\section*{Additive shrinking-core time law: hydrogen selenide on zinc oxide pellets}

\subsection*{1. Statement and conventions}

Model reaction on a spherical pellet:
\begin{equation}
\mathrm{H_2Se(g)+ZnO(s)\longrightarrow ZnSe(s)+H_2O(g)} .
\end{equation}
One mole of gas consumes $b$ moles of solid; here $b=1$. The symbol $b$ is kept so that the law covers other stoichiometries.

Notation:
\begin{itemize}
\item $R$: outer radius of the pellet; $a(t)$: radius of the unreacted core; $z=a/R$.
\item $\rho$: moles of convertible solid per volume of core.
\item $c(r,t)$: reactant gas concentration in the pores of the product layer, $a\le r\le R$; $c_0$: its value in the gas around the pellet.
\item $k_g$: film coefficient, per outer area. $k_s$: surface rate constant, per core area, counting moles of gas. Both have units of velocity.
\item $D_e$: effective diffusivity. The inward molar flux per total area is $D_e\,\partial c/\partial r$.
\item $X$: converted fraction of the solid.
\end{itemize}

Volume ratio of core to pellet:
\begin{equation}
1-X=\frac{a^3}{R^3}=z^3,\qquad z=(1-X)^{1/3}.
\label{X}
\end{equation}

Premises shared by both derivations:
\begin{enumerate}
\item The gas does not enter the core; pores in the core stay closed until its surface reaches them. Reaction takes place at its surface and leaves no convertible solid behind.
\item The pellet stays spherical, with constant $R$ and uniform $\rho$.
\item The surface reaction is irreversible and first order: gas consumption per core area is $k_s c(a,t)$.
\item One mole of product gas leaves per mole of reactant gas that enters, so there is no net molar flow. Film and layer transport are linear in concentration differences.
\item Temperature and pressure are uniform and constant; $k_g$, $D_e$, $k_s$ and $c_0$ are positive constants.
\item Gas stored in film and pores is dropped from the balances. Section 5 restores the pore storage and bounds its effect.
\item At $t=0$ the whole pellet is core: $a(0)=R$.
\end{enumerate}

\textbf{Result.} The time to reach conversion $X$ is
\begin{equation}
\begin{aligned}
t=\frac{\rho R}{b c_0}\Big\{&\frac{X}{3k_g}
+\frac{R}{6D_e}\big[1-3(1-X)^{2/3}+2(1-X)\big]\\
&+\frac{1-(1-X)^{1/3}}{k_s}\Big\}.
\end{aligned}
\label{law}
\end{equation}
The three terms are the times that film, product layer and surface reaction would each need with the other two resistances set to zero.

\subsection*{2. First derivation: instantaneous resistances}

Method: freeze the core radius, find the gas uptake, then integrate the rate of shrinkage.

\textbf{Step 1: uptake at fixed $a$.} Let $N$ be the moles of gas entering the pellet per time. Without storage, the same $N$ crosses the film, every sphere in the layer, and the core surface. Put $n=N/4\pi$. Then
\begin{align}
n&=R^2k_g\,[c_0-c(R)], \label{film}\\
n&=r^2D_e\,\frac{\partial c}{\partial r},\qquad a<r<R, \label{layer}\\
n&=a^2k_s\,c(a). \label{surf}
\end{align}
Divide \eqref{layer} by $r^2D_e$ and integrate across the layer:
\begin{equation}
c(R)-c(a)=\frac{n}{D_e}\int_a^R\frac{dr}{r^2}
=\frac{n}{D_e}\left(\frac1a-\frac1R\right).
\label{drop}
\end{equation}

\textbf{Step 2: add the concentration drops.} Equation \eqref{film} gives the drop across the film, \eqref{drop} that across the layer, and \eqref{surf} the remainder $c(a)$. Their sum is $c_0$:
\begin{equation}
c_0=n\left[\frac{1}{R^2k_g}+\frac{1}{D_e}\left(\frac1a-\frac1R\right)+\frac{1}{a^2k_s}\right].
\label{sum}
\end{equation}
The unknown concentrations $c(R)$ and $c(a)$ have dropped out.

\textbf{Step 3: balance the solid.} The core holds $4\pi\rho a^3/3$ moles and loses $bN$ moles per time:
\begin{equation}
-4\pi\rho a^2\frac{da}{dt}=bN=4\pi b n .
\label{solid}
\end{equation}
Insert $n$ from \eqref{sum} and solve for $dt$:
\begin{equation}
dt=-\frac{\rho}{bc_0}\left[\frac{a^2}{R^2k_g}+\frac{1}{D_e}\left(a-\frac{a^2}{R}\right)+\frac1{k_s}\right]da .
\label{ode}
\end{equation}
The minus sign makes time run forward as $a$ falls.

\textbf{Step 4: integrate.} Let $u$ run from $a$ to $R$. The three integrals are
\begin{align}
\int_a^R\frac{u^2}{R^2k_g}\,du&=\frac{R^3-a^3}{3R^2k_g}=\frac{RX}{3k_g},\\
\int_a^R\frac{1}{D_e}\left(u-\frac{u^2}{R}\right)du
&=\frac1{D_e}\left[\frac{R^2-a^2}{2}-\frac{R^3-a^3}{3R}\right]\nonumber\\
&=\frac{R^2}{6D_e}\,(1-3z^2+2z^3),\\
\int_a^R\frac{du}{k_s}&=\frac{R(1-z)}{k_s}.
\end{align}
Add them, multiply by $\rho/(bc_0)$ and replace $z$ by \eqref{X}. This is \eqref{law}.

The times add because the resistances in \eqref{sum} add at each $a$, and $dt$ is proportional to their sum.

\subsection*{3. Second derivation: accumulated exposure}

Method: integrate the gas concentration over time at a fixed position. The amount of solid already converted fixes the gradient of this exposure. Neither the instantaneous uptake nor a differential equation for $a(t)$ has to be solved.

\textbf{Step 1: define the exposure.} Let $\sigma(r)$ be the time at which the core surface passes radius $r$, so that $\sigma(a(t))=t$ and $\sigma(R)=0$. For $a(t)\le r\le R$ define
\begin{equation}
E(r,t)=\int_{\sigma(r)}^{t}c(r,t')\,dt'.
\label{E}
\end{equation}
At the core surface the two limits coincide, hence $E(a(t),t)=0$.

\textbf{Step 2: count the gas that crossed $r$.} At time $\sigma(r)$ everything inside $r$ is core. At time $t$ the shell between $a$ and $r$ is converted. Without storage, the gas that crossed the sphere $r$ in between equals the gas consumed in that shell:
\begin{equation}
4\pi r^2D_e\int_{\sigma(r)}^{t}\frac{\partial c}{\partial r}\,dt'
=\frac{4\pi}{3}\,\frac{\rho}{b}\,(r^3-a^3).
\label{count}
\end{equation}

\textbf{Step 3: find the passage rate.} In a short time the core surface moves inward by $-da$ and consumes $-\rho\,da/b$ moles of gas per area. First-order kinetics therefore give
\begin{equation}
-\frac{\rho}{b}\frac{da}{dt}=k_sc(a,t),\qquad
\sigma'(r)=-\frac{\rho}{bk_s\,c(r,\sigma(r))}.
\label{pass}
\end{equation}
The second relation is the reciprocal of the first, taken at the moment when $a=r$.

\textbf{Step 4: differentiate the exposure.} The lower limit in \eqref{E} depends on $r$, so Leibniz's rule gives
\begin{equation}
\frac{\partial E}{\partial r}=\int_{\sigma(r)}^{t}\frac{\partial c}{\partial r}\,dt'
-\sigma'(r)\,c(r,\sigma(r)).
\end{equation}
Use \eqref{count} in the first term and \eqref{pass} in the second. The unknown concentration at passage cancels:
\begin{equation}
\frac{\partial E}{\partial r}
=\frac{\rho}{3bD_e}\left(r-\frac{a^3}{r^2}\right)+\frac{\rho}{bk_s}.
\label{gradE}
\end{equation}

\textbf{Step 5: integrate over position.} Start from $E(a,t)=0$:
\begin{equation}
E(r,t)=\frac{\rho}{6bD_e}\left(r^2-3a^2+\frac{2a^3}{r}\right)+\frac{\rho(r-a)}{bk_s}.
\label{Er}
\end{equation}
At the outer surface,
\begin{equation}
E(R,t)=\frac{\rho R^2}{6bD_e}(1-3z^2+2z^3)+\frac{\rho R}{bk_s}(1-z).
\label{ER}
\end{equation}

\textbf{Step 6: connect to the surrounding gas.} Integrate the film flux from $0$ to $t$. The gas delivered through the film has converted the volume between $a$ and $R$:
\begin{equation}
4\pi R^2k_g\,[c_0t-E(R,t)]=\frac{4\pi}{3}\frac{\rho}{b}(R^3-a^3).
\end{equation}
Divide by $4\pi R^2k_g$ and use \eqref{X}:
\begin{equation}
c_0t=E(R,t)+\frac{\rho RX}{3bk_g}.
\label{dose}
\end{equation}
Insert \eqref{ER}, divide by $c_0$ and replace $z$ by $(1-X)^{1/3}$. This is again \eqref{law}.

Here the times add because the external exposure $c_0t$ splits into an exposure lost across the film, one lost across the layer, and one spent on the surface reaction.

\subsection*{4. Consequences and a model pellet}

\textbf{Completion.} At $X=1$ the three terms become
\begin{equation}
\tau_g=\frac{\rho R}{3bc_0k_g},\quad
\tau_D=\frac{\rho R^2}{6bc_0D_e},\quad
\tau_s=\frac{\rho R}{bc_0k_s},
\end{equation}
and the completion time is $\tau=\tau_g+\tau_D+\tau_s$. At fixed coefficients, doubling $R$ doubles $\tau_g$ and $\tau_s$ and quadruples $\tau_D$.

\textbf{Start.} As $X\to0$, the surface bracket $1-(1-X)^{1/3}$ tends to $X/3$ and the layer bracket to $X^2/3$. To first order in $X$,
\begin{equation}
t\simeq\frac{\rho RX}{3bc_0}\left(\frac1{k_g}+\frac1{k_s}\right).
\end{equation}
The initial slope does not contain $D_e$, because the layer has no thickness yet.

\textbf{Layer against surface.} Since $1-3z^2+2z^3=(1-z)^2(1+2z)$, the ratio of layer time to surface time is
\begin{equation}
\frac{t_D}{t_s}=\frac{k_sR}{6D_e}\,(1-z)(1+2z).
\label{ratio}
\end{equation}
The product $(1-z)(1+2z)$ has derivative $1-4z$. Its maximum on $0\le z\le1$ is $9/8$, at $z=1/4$.

\textbf{Falling uptake.} The bracket in \eqref{sum} has the derivative $-1/(a^2D_e)-2/(a^3k_s)$ with respect to $a$. This is negative, so the bracket grows as the core shrinks and the uptake per pellet falls throughout the conversion.

\textbf{Numbers.} Take a pellet of radius 2 mm in gas with 0.5\,\% hydrogen selenide by mole at 300 K and 1 atm. The ideal-gas law gives $c_0=yp/(R_{\rm gas}T)=$ 0.203 mol/m$^3$. The remaining parameters are assumed: $\rho=$ 0.02 mol/cm$^3$, $k_g=$ 2 cm/s, $D_e=$ 0.02 cm$^2$/s and $k_s=$ 0.5 cm/s. All times below belong to this model pellet.

\begin{center}
\begin{tabular}{lcccc}
\hline
$X$ & film (h) & layer (h) & surface (h) & total (h)\\
\hline
$1/4$ & 0.228 & 0.215 & 1.00 & 1.44\\
$1/2$ & 0.456 & 1.00 & 2.26 & 3.72\\
$3/4$ & 0.684 & 2.82 & 4.05 & 7.55\\
$1$ & 0.912 & 9.12 & 10.9 & 21.0\\
\hline
\end{tabular}
\end{center}

The largest value of \eqref{ratio} is 0.938, below one. The surface term therefore exceeds the layer term at every conversion of this pellet.

The surface, layer and film terms of \eqref{law} are compared with their sum in the figure, as functions of the relative depth $1-z$ that the core surface has reached, for $R=$ 2 mm, $k_g=$ 2 cm/s, $D_e=$ 0.02 cm$^2$/s and $k_s=$ 0.5 cm/s, with $\rho$ and $c_0$ as above. The surface term grows in proportion to depth, while the layer term starts flat and then climbs close to it without reaching it. The film term remains a small part of the total at completion.

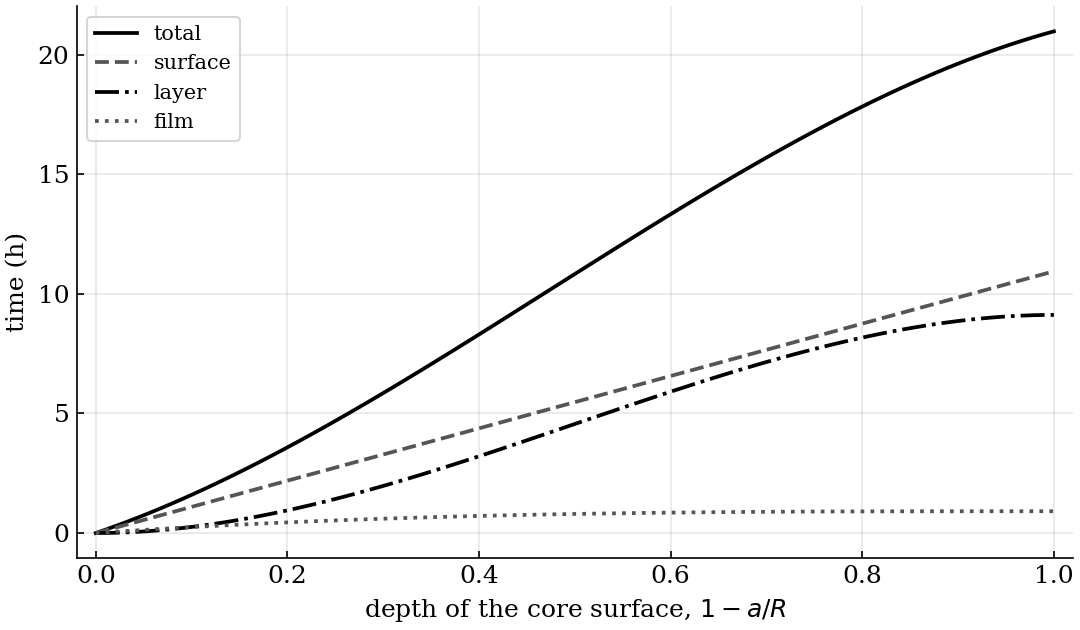

To find the conversion at a given time, solve \eqref{law} for $z$ and use $X=1-z^3$. After 10 hours, less than half the completion time, the root is $z=$ 0.533 and the conversion is $X=$ 0.849. By \eqref{sum} the uptake has then fallen to 15.3\,\% of its initial value. The remaining solid is a small fraction of the pellet, but it takes more than half of the completion time to convert.

\subsection*{5. What each route assumes}

Both routes use premises 1 to 7. They use them at different places.

\textbf{First route.}
\begin{itemize}
\item Absence of storage enters at each instant: $n$ in \eqref{layer} is independent of $r$.
\item First-order kinetics make \eqref{sum} linear in $n$, so the uptake follows by one division.
\item Constancy of $c_0$ enters at the last integration. For a prescribed $c_0(t)\ge0$, multiply \eqref{ode} by $c_0$ before integrating. The product $c_0t$ is then replaced by
\begin{equation}
\int_0^tc_0(t')\,dt'.
\label{var}
\end{equation}
\item Equation \eqref{ode} also holds with coefficients that depend on $a$. Their constancy is used in Step 4.
\end{itemize}

\textbf{Second route.}
\begin{itemize}
\item Absence of storage enters as a total over time, in \eqref{count} and in Step 6. No steady profile is constructed.
\item First-order kinetics make the concentration cancel between \eqref{pass} and Leibniz's boundary term.
\item The passage time $\sigma(r)$ must exist and be differentiable. This requires $c(a,t)>0$ throughout, so that the core surface never pauses.
\item $D_e$ and $k_g$ are taken out of time integrals, so they must not vary in time.
\end{itemize}

\textbf{Restoring pore storage.} The second route also bounds the effect of gas held in the product layer. Let the layer have constant porosity $\varepsilon$, and keep the film free of storage. Then
\begin{equation}
\varepsilon\frac{\partial c}{\partial t}=\frac{D_e}{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial c}{\partial r}\right),
\qquad
D_e\frac{\partial c}{\partial r}\Big|_{a}=\left(k_s-\varepsilon\frac{da}{dt}\right)c(a,t).
\end{equation}
The extra boundary term fills the pores that open as the core recedes.

First, $0\le c\le c_0$. By the maximum principle for the diffusion equation, a largest value above $c_0$ would have to sit at a boundary. At $r=R$ it needs $\partial c/\partial r\ge0$, but the film condition makes the gradient negative when $c(R)>c_0$. At $r=a$ it needs $\partial c/\partial r\le0$, but the core condition makes the gradient positive. A first zero of $c$ would be a minimum at a boundary. At $r=R$ the film condition gives a positive gradient, which contradicts a minimum there. At $r=a$ the core condition gives zero gradient, which contradicts Hopf's boundary lemma.

Second, the stored gas adds to the right side of \eqref{count} the amount
\begin{equation}
0\le4\pi\varepsilon\int_a^rc(r',t)\,r'^2dr'\le\frac{4\pi}{3}\,\varepsilon c_0\,(r^3-a^3).
\end{equation}
The passage rate \eqref{pass} is unchanged. In Steps 4 to 6 the film and layer terms are thus multiplied by factors between $1$ and $1+\delta$, with $\delta=\varepsilon bc_0/\rho$. If $t_g$ and $t_D$ denote the film and layer terms of \eqref{law}, and $t_{\rm law}$ its sum,
\begin{equation}
t_{\rm law}\le t\le t_{\rm law}+\delta\,(t_g+t_D).
\label{bound}
\end{equation}
For the model pellet with an assumed porosity of 0.4, $\delta$ is 4.06 parts per million. Pore storage delays completion by at most 0.147 s.

\subsection*{6. Problems with solutions}

\textbf{Problem 1.} Pellets of radii $R_1=$ 1 mm and $R_2=$ 2 mm, of the same material and in the same gas as above, are completely converted after $\tau_1=$ 8 h and $\tau_2=$ 21 h. These are made-up readings. The coefficients are equal for both sizes. Find $D_e$, keeping the assumed $\rho$.

\emph{Solution.} Put $S=1/(3k_g)+1/k_s$. At completion,
\begin{equation}
\frac{\tau_i}{R_i}=\frac{\rho}{bc_0}\left(S+\frac{R_i}{6D_e}\right),\qquad i=1,2.
\end{equation}
Subtraction removes $S$:
\begin{equation}
D_e=\frac{\rho\,(R_2-R_1)}{6bc_0\,(\tau_2/R_2-\tau_1/R_1)} .
\end{equation}
The readings give $D_e=$ 0.0182 cm$^2$/s. Back-substitution gives $S=$ 2.01 s/cm. The two times fix $S$ but not $k_g$ and $k_s$ separately.

\textbf{Problem 2.} The feed of the model pellet alternates between $c_0$ and zero. What conversion is reached when the feed periods add up to 10 hours?

\emph{Solution.} By \eqref{var} the conversion depends on the accumulated external exposure. This equals $c_0$ times the summed feed time, since the pauses contribute nothing. The conversion is again $X=$ 0.849, whatever the length of the pauses.

\textbf{Problem 3.} Derive the law for a wide plate of half-thickness $L$ that is exposed on both faces, with edge effects left out.

\emph{Solution.} Measure $x$ from the midplane and let the core end at $x=a$, so $X=1-a/L$. The gas that crossed unit area at $x$ since the core surface passed there is $\rho(x-a)/b$. The second route gives
\begin{equation}
\frac{\partial E}{\partial x}=\frac{\rho(x-a)}{bD_e}+\frac{\rho}{bk_s},\qquad
E(L,t)=\frac{\rho L^2X^2}{2bD_e}+\frac{\rho LX}{bk_s}.
\end{equation}
The film adds $\rho LX/(bk_g)$ to the exposure. Hence
\begin{equation}
t=\frac{\rho L}{bc_0}\left\{\frac{X}{k_g}+\frac{LX^2}{2D_e}+\frac{X}{k_s}\right\}.
\end{equation}
The surface term is linear in $X$ here, because the core surface keeps its area.